# Image correction for a charged defect in a cubic supercell

## Statement

A defect of charge $q$ in a periodically repeated cubic cell of edge $L$ interacts with its own images and with the uniform background that neutralises the cell. For a host of relative permittivity $\varepsilon$, premises 1 to 4 below give the image correction

$$
\Delta E=E_{\mathrm M}\left[1-\frac{\pi}{3\alpha}\left(1-\frac1\varepsilon\right)\right],
\qquad
E_{\mathrm M}=\frac{q^2\alpha}{8\pi\varepsilon_0\varepsilon L}.
\tag{1}
$$

Here $\alpha$ = 2.837 is the Madelung constant of a simple cubic lattice of point charges in a neutralising background, and $E_{\mathrm M}$ is the point-charge term. The second term in the bracket is the screening-quadrupole term. It comes from the second radial moment of the charge that screening spreads over the cell. The bracket falls from 1 at $\varepsilon=1$ to 0.631 as $\varepsilon\to\infty$.

Equation (1) is the result of a model, because premise 4 prescribes how screening enters the energy. Premises 1 and 2 alone give a companion result, in which the correction depends on the potential to which the energy of the charged cell is referred:

$$
\Delta E_0=E_{\mathrm M},
\qquad
\Delta E_{\mathrm S}=E_{\mathrm M}\left(1-\frac{\pi}{3\alpha}\right).
\tag{2}
$$

The correction $\Delta E_0$ belongs to an energy referred to the mean potential of the cell, and $\Delta E_{\mathrm S}$ to an energy referred to the mean potential on the cell faces. Equation (1) exceeds $\Delta E_{\mathrm S}$ by $\pi E_{\mathrm M}/(3\alpha\varepsilon)$. For large $\varepsilon$ it therefore becomes the correction for an energy referred to the cell faces.

## Premises and conventions

SI units are used. Charge densities carry their physical sign, so that electrons count as negative. The cell is the cube $|x|,|y|,|z|\le L/2$ with the defect at the origin. A correction is the energy of the isolated defect minus the energy per cell of the periodic array, and so it is to be added to the periodic result. The energies considered are electrostatic.

1. **Periodic electrostatics.** The cell is repeated on a simple cubic lattice. Each cell contains a uniform background of density $-q/L^3$. The electrostatic potential is periodic and has zero mean over the cell.
2. **Point charge in a linear medium.** The defect is a fixed point charge $q$. The host is a homogeneous, isotropic, linear dielectric with $\varepsilon\ge1$. The point charge is the limit of a small rigid charge, whose self-energy is the same in the periodic and the isolated system and cancels in their difference.
3. **Second-moment truncation.** The difference between the periodic and the isolated Coulomb kernel is replaced by its Taylor polynomial of second degree in the separation of the two charges.
4. **Screening rule.** Let $\rho(\mathbf r)$ be the charge density that the defect adds to the cell, with the polarisation charge included and the background excluded. The spurious energy of the periodic calculation is taken to be $1/\varepsilon$ times the image energy that $\rho$ would have in vacuum.

The moments of $\rho$ are integrals over the cell:

$$
q=\int\rho\,d^3r,\qquad
\mathbf p=\int\mathbf r\,\rho\,d^3r,\qquad
Q=\int r^2\rho\,d^3r .
\tag{3}
$$

The word quadrupole refers to $Q$, the trace of the second-moment tensor.

## Proof

### Step 1. The periodic kernel

Write the vacuum potential of a lattice of charges $q$ with its background as $qG(\mathbf r)/(4\pi\varepsilon_0)$. The lattice vectors are $\mathbf R=L\mathbf n$, where $\mathbf n$ runs over all triples of integers. By premise 1, Poisson's equation reads

$$
\nabla^2G=-4\pi\left[\sum_{\mathbf R}\delta(\mathbf r-\mathbf R)-\frac1{L^3}\right].
\tag{4}
$$

The lattice of delta functions has the Fourier series $L^{-3}\sum_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}$ with $\mathbf k=2\pi\mathbf n/L$. The background cancels its $\mathbf k=0$ term, and the condition of zero mean removes the $\mathbf k=0$ term of $G$. Each remaining coefficient follows on dividing by $k^2$:

$$
G(\mathbf r)=\frac{4\pi}{L^3}\sum_{\mathbf k\ne0}\frac{e^{i\mathbf k\cdot\mathbf r}}{k^2}.
\tag{5}
$$

The kernel of an isolated charge is $1/r$. The effect of the images and the background is therefore contained in the image kernel

$$
g(\mathbf r)=G(\mathbf r)-\frac1r ,
$$

whose value at the origin defines the Madelung constant through $g(0)=-\alpha/L$.

### Step 2. The Madelung constant

Following Ewald's method, split the Coulomb kernel with a parameter $\eta>0$:

$$
\frac1r=\frac{\operatorname{erfc}(\eta r)}{r}+\frac{\operatorname{erf}(\eta r)}{r}.
$$

The first part decays rapidly and is summed over the lattice in real space. Its integral over all space is $\pi/\eta^2$, so its lattice sum has the cell mean $\pi/(\eta^2L^3)$, which must be subtracted. The second part has the Fourier transform $4\pi e^{-k^2/4\eta^2}/k^2$ and is summed over $\mathbf k\neq0$. Hence

$$
G(\mathbf r)=\sum_{\mathbf R}\frac{\operatorname{erfc}(\eta|\mathbf r-\mathbf R|)}{|\mathbf r-\mathbf R|}
+\frac{4\pi}{L^3}\sum_{\mathbf k\ne0}\frac{e^{-k^2/4\eta^2}}{k^2}\,e^{i\mathbf k\cdot\mathbf r}
-\frac{\pi}{\eta^2L^3}.
$$

Subtracting $1/r$ turns the $\mathbf R=0$ term into $-\operatorname{erf}(\eta r)/r$, which tends to $-2\eta/\sqrt\pi$ as $r\to0$. Choose $\eta=\sqrt\pi/L$. This limit is then $-2/L$, the last term is $-1/L$, and each term of the reciprocal sum at the origin is $e^{-\pi n^2}/(\pi n^2L)$, with $n=|\mathbf n|$. It follows that

$$
\alpha=3-\sum_{\mathbf n\ne0}\left[\frac{\operatorname{erfc}(\sqrt\pi\,n)}{n}+\frac{e^{-\pi n^2}}{\pi n^2}\right].
\tag{6}
$$

The first five shells of lattice points contribute to the sum as follows.

| $n^2$ | Number of points | Contribution of the shell |
|---|---|---|
| 1 | 6 | 0.15567 |
| 2 | 12 | 0.00690 |
| 3 | 8 | 1.34 × 10⁻⁴ |
| 4 | 6 | 3.3 × 10⁻⁶ |
| 5 | 24 | 4.5 × 10⁻⁷ |

These shells give $\alpha$ = 2.8373.

### Step 3. Expansion of the image kernel

Since $\nabla^2(1/r)=-4\pi\delta(\mathbf r)$, subtracting $1/r$ from $G$ removes the source at the origin in (4). In the sphere $r<L$, which contains no other lattice point, $g$ is therefore smooth and obeys

$$
\nabla^2g=\frac{4\pi}{L^3}.
$$

The function $g$ has the symmetry of the cube. Inversion excludes terms of odd degree from its Taylor series. The mirror planes exclude $xy$, $yz$ and $zx$, and the threefold axes make the coefficients of $x^2$, $y^2$ and $z^2$ equal. The quadratic part is thus $br^2$ with a constant $b$. Because $\nabla^2r^2=6$, the differential equation at the origin requires $6b=4\pi/L^3$. The polynomial of premise 3 is

$$
g(\mathbf r)\simeq-\frac{\alpha}{L}+\frac{2\pi r^2}{3L^3}.
\tag{7}
$$

### Step 4. Image energy of a charge distribution in vacuum

The Coulomb energy per cell of a periodic density $\rho$ with its background is $(8\pi\varepsilon_0)^{-1}\iint\rho(\mathbf r)\rho(\mathbf r')G(\mathbf r-\mathbf r')\,d^3r\,d^3r'$. The background does not appear in this integral, because a constant density integrated against $G$ gives zero. The energy of one isolated copy of $\rho$ is the same integral with $1/|\mathbf r-\mathbf r'|$ in place of $G$. The image energy is their difference,

$$
W=\frac1{8\pi\varepsilon_0}\iint\rho(\mathbf r)\,\rho(\mathbf r')\,g(\mathbf r-\mathbf r')\,d^3r\,d^3r' .
$$

Insert (7). The constant term multiplies $q^2$. For the quadratic term, expand $|\mathbf r-\mathbf r'|^2=r^2+r'^2-2\,\mathbf r\cdot\mathbf r'$ and use the moments (3):

$$
\iint\rho(\mathbf r)\,\rho(\mathbf r')\,|\mathbf r-\mathbf r'|^2\,d^3r\,d^3r'=2qQ-2|\mathbf p|^2 .
$$

The image energy is then

$$
W=-\frac{q^2\alpha}{8\pi\varepsilon_0L}+\frac{qQ-|\mathbf p|^2}{6\varepsilon_0L^3}.
\tag{8}
$$

By premise 4 the spurious energy is $W/\varepsilon$, and the correction is its negative. For a density without a dipole moment this gives the Makov–Payne form

$$
\Delta E=\frac{q^2\alpha}{8\pi\varepsilon_0\varepsilon L}-\frac{qQ}{6\varepsilon_0\varepsilon L^3}.
\tag{9}
$$

### Step 5. The screening charge and its second moment

The free charge in the cell consists of the defect and the background:

$$
\rho_{\mathrm f}=q\left[\delta(\mathbf r)-\frac1{L^3}\right].
$$

Gauss's law gives $\nabla\cdot\mathbf D=\rho_{\mathrm f}$ and $\varepsilon_0\nabla\cdot\mathbf E=\rho_{\mathrm f}+\rho_{\mathrm{pol}}$, where $\rho_{\mathrm{pol}}$ is the polarisation charge. Premise 2 gives $\mathbf D=\varepsilon_0\varepsilon\mathbf E$ with constant $\varepsilon$. Therefore $\rho_{\mathrm f}+\rho_{\mathrm{pol}}=\rho_{\mathrm f}/\varepsilon$, or

$$
\rho_{\mathrm{pol}}=-\left(1-\frac1\varepsilon\right)q\left[\delta(\mathbf r)-\frac1{L^3}\right].
$$

This density integrates to zero over the cell: the screening charge gathered at the defect is drawn evenly from the whole cell. Adding the bare charge $q\,\delta(\mathbf r)$ gives the density of premise 4,

$$
\rho(\mathbf r)=\frac q\varepsilon\,\delta(\mathbf r)+\left(1-\frac1\varepsilon\right)\frac q{L^3}.
\tag{10}
$$

It consists of a screened core of charge $q/\varepsilon$ and a uniform cloud of charge $q(1-1/\varepsilon)$. Its total charge is $q$, and its dipole moment vanishes by inversion symmetry, so (9) applies.

The core lies at $r=0$ and contributes nothing to $Q$. The mean of $r^2$ over the cube is

$$
\frac1{L^3}\int r^2\,d^3r=\frac3L\int_{-L/2}^{L/2}x^2\,dx=\frac{L^2}{4},
$$

and hence

$$
Q=\left(1-\frac1\varepsilon\right)\frac{qL^2}{4}.
\tag{11}
$$

### Step 6. The corrected energy

Substituting (11) into the second term of (9) gives

$$
-\frac{qQ}{6\varepsilon_0\varepsilon L^3}
=-\frac{q^2}{24\,\varepsilon_0\varepsilon L}\left(1-\frac1\varepsilon\right).
$$

The prefactor is a fixed multiple of the point-charge term:

$$
\frac{q^2}{24\,\varepsilon_0\varepsilon L}=\frac{8\pi}{24\,\alpha}\,E_{\mathrm M}=\frac{\pi}{3\alpha}\,E_{\mathrm M}.
\tag{12}
$$

Adding the first term of (9), which is $E_{\mathrm M}$, proves (1).

Because $Q$ grows as $L^2$, the screening-quadrupole term falls as $1/L$, like the point-charge term, and the bracket in (1) is independent of both $q$ and $L$. Its derivative with respect to $\varepsilon$ is $-\pi/(3\alpha\varepsilon^2)$, so it decreases monotonically. With $\pi/(3\alpha)$ = 0.369, its limit for large $\varepsilon$ is 0.631. The bracket thus stays positive, and the correction raises the energy for either sign of $q$.

### Step 7. The reference of the potential

This step uses premises 1 and 2 alone. The energy of free charge in a linear dielectric is $\tfrac12\int\rho_{\mathrm f}\,\phi\,d^3r$, and the potential in the periodic cell is

$$
\phi(\mathbf r)=\frac{q\,G(\mathbf r)}{4\pi\varepsilon_0\varepsilon}.
$$

The background contributes nothing to the energy integral, since $G$ has zero mean. For the isolated defect, $1/r$ takes the place of $G$. The self-energies cancel, and the periodic and isolated energies differ by

$$
E_{\mathrm{per}}-E_{\mathrm{iso}}=\frac{q^2\,g(0)}{8\pi\varepsilon_0\varepsilon}=-E_{\mathrm M}.
$$

This proves $\Delta E_0=E_{\mathrm M}$.

Next average (5) over the face $z=L/2$. The terms with $k_x\neq0$ or $k_y\neq0$ average to zero. The others have $k_z=2\pi m/L$ with integer $m\ne0$, and pairing $m$ with $-m$ gives

$$
\bar G_{\mathrm S}=\frac{2}{\pi L}\sum_{m=1}^{\infty}\frac{(-1)^m}{m^2}
=\frac{2}{\pi L}\left(-\frac{\pi^2}{12}\right)=-\frac{\pi}{6L}.
$$

By symmetry all six faces have this mean, so the mean potential on the cell faces is

$$
\phi_{\mathrm S}=-\frac{q}{24\,\varepsilon_0\varepsilon L}.
\tag{13}
$$

The formation energy of a charged defect counts the charge $q$ as drawn from a reservoir in the host. In $E_{\mathrm{per}}$ that reservoir is at potential zero, the cell mean. If it is placed at $\phi_{\mathrm S}$ instead, withdrawing $q$ lowers its energy by $q\phi_{\mathrm S}$. The energy referred to the cell faces is therefore $E_{\mathrm S}=E_{\mathrm{per}}-q\phi_{\mathrm S}$. The isolated energy is the same for both references, because $\phi_{\mathrm S}\to0$ as $L\to\infty$. With (12) and (13),

$$
\Delta E_{\mathrm S}=E_{\mathrm{iso}}-E_{\mathrm S}=E_{\mathrm M}+q\phi_{\mathrm S}=E_{\mathrm M}\left(1-\frac{\pi}{3\alpha}\right),
$$

which completes the proof of (2). Comparison with (1) gives

$$
\Delta E=\Delta E_0-\frac{\pi}{3\alpha}\left(1-\frac1\varepsilon\right)E_{\mathrm M}
=\Delta E_{\mathrm S}+\frac{\pi}{3\alpha\varepsilon}\,E_{\mathrm M}.
\tag{14}
$$

Added to $E_{\mathrm{per}}$, the correction (1) falls short of the isolated energy of the linear dielectric by the whole magnitude of the screening-quadrupole term. Added to $E_{\mathrm S}$, it exceeds that energy by the fraction $\pi/(3\alpha\varepsilon)$ of $E_{\mathrm M}$, a fraction that vanishes for large $\varepsilon$.

## Numerical illustration: an oxygen interstitial in MgO

Model the interstitial as a point charge $q=Ze$, where $e$ is the elementary charge, with an assumed charge number $Z$ = −2. The cubic cell has an assumed edge $L$ = 1.25 nm. Both ions and electrons are taken to respond to the defect, so $\varepsilon$ is the static dielectric constant of MgO, 9.8 at room temperature (compiled value, Hong 2013). The results are those of this model.

By (10), the screened core carries −0.204 $e$ and the uniform cloud −1.80 $e$. Equation (11) gives the second moment $Q$ = −0.702 $e\,\mathrm{nm}^2$, and (13) gives the face potential $\phi_{\mathrm S}$ = 0.123 V. The energies follow from (1), (2) and (9).

| Quantity | Energy (eV) |
|---|---|
| Point-charge term $E_{\mathrm M}$ | 0.667 |
| Screening-quadrupole term $-qQ/(6\varepsilon_0\varepsilon L^3)$ | -0.221 |
| Image correction $\Delta E$ | 0.446 |
| Change of reference to the cell faces, $-q\phi_{\mathrm S}$ | 0.246 |
| Linear-dielectric correction for that reference, $\Delta E_{\mathrm S}$ | 0.421 |

The screening-quadrupole term reduces the point-charge term by the factor 0.669, to an image correction of 0.446 eV. In agreement with (14), this lies 0.025 eV, or 3.8 percent of $E_{\mathrm M}$, above the linear-dielectric correction for an energy referred to the cell faces.

The plot below shows the corrections (1) and (2) against $\varepsilon$ in units of $E_{\mathrm M}$, in which they depend on neither $q$ nor $L$. The correction $\Delta E$ equals $\Delta E_0$ at $\varepsilon=1$ and falls towards $\Delta E_{\mathrm S}$ = 0.631 $E_{\mathrm M}$, with a remaining gap in these units proportional to $1/\varepsilon$. At the permittivity of MgO, $\varepsilon$ = 9.8, it has reached 0.669 $E_{\mathrm M}$ and is already close to the value for the cell faces.

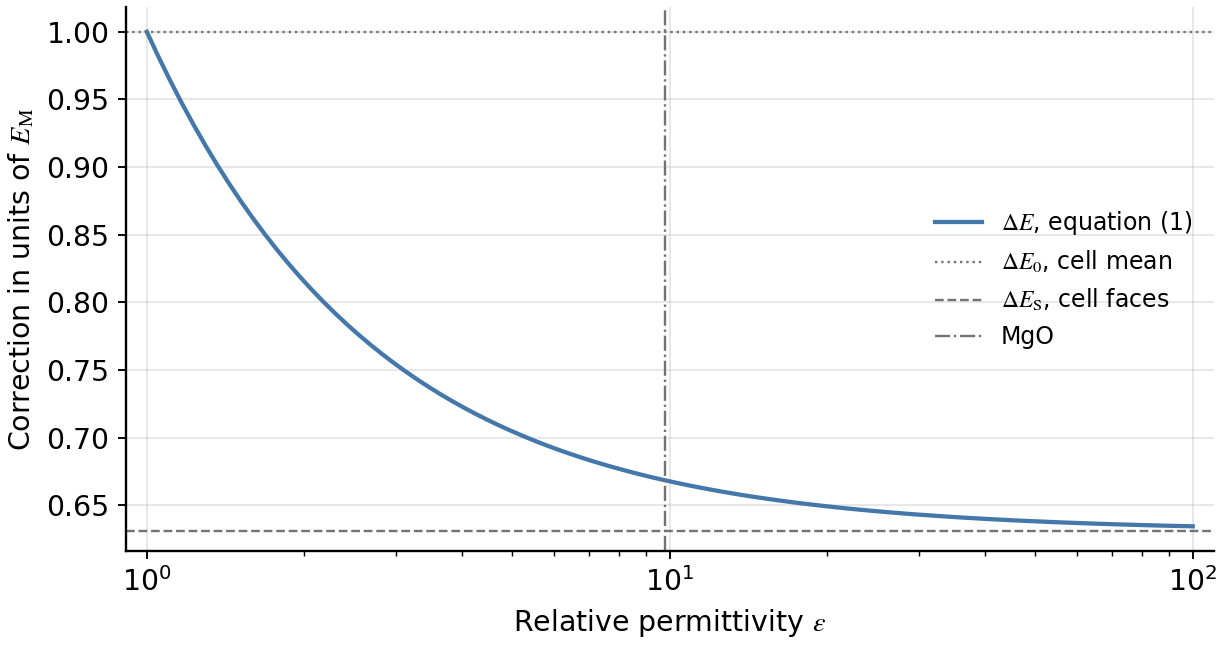

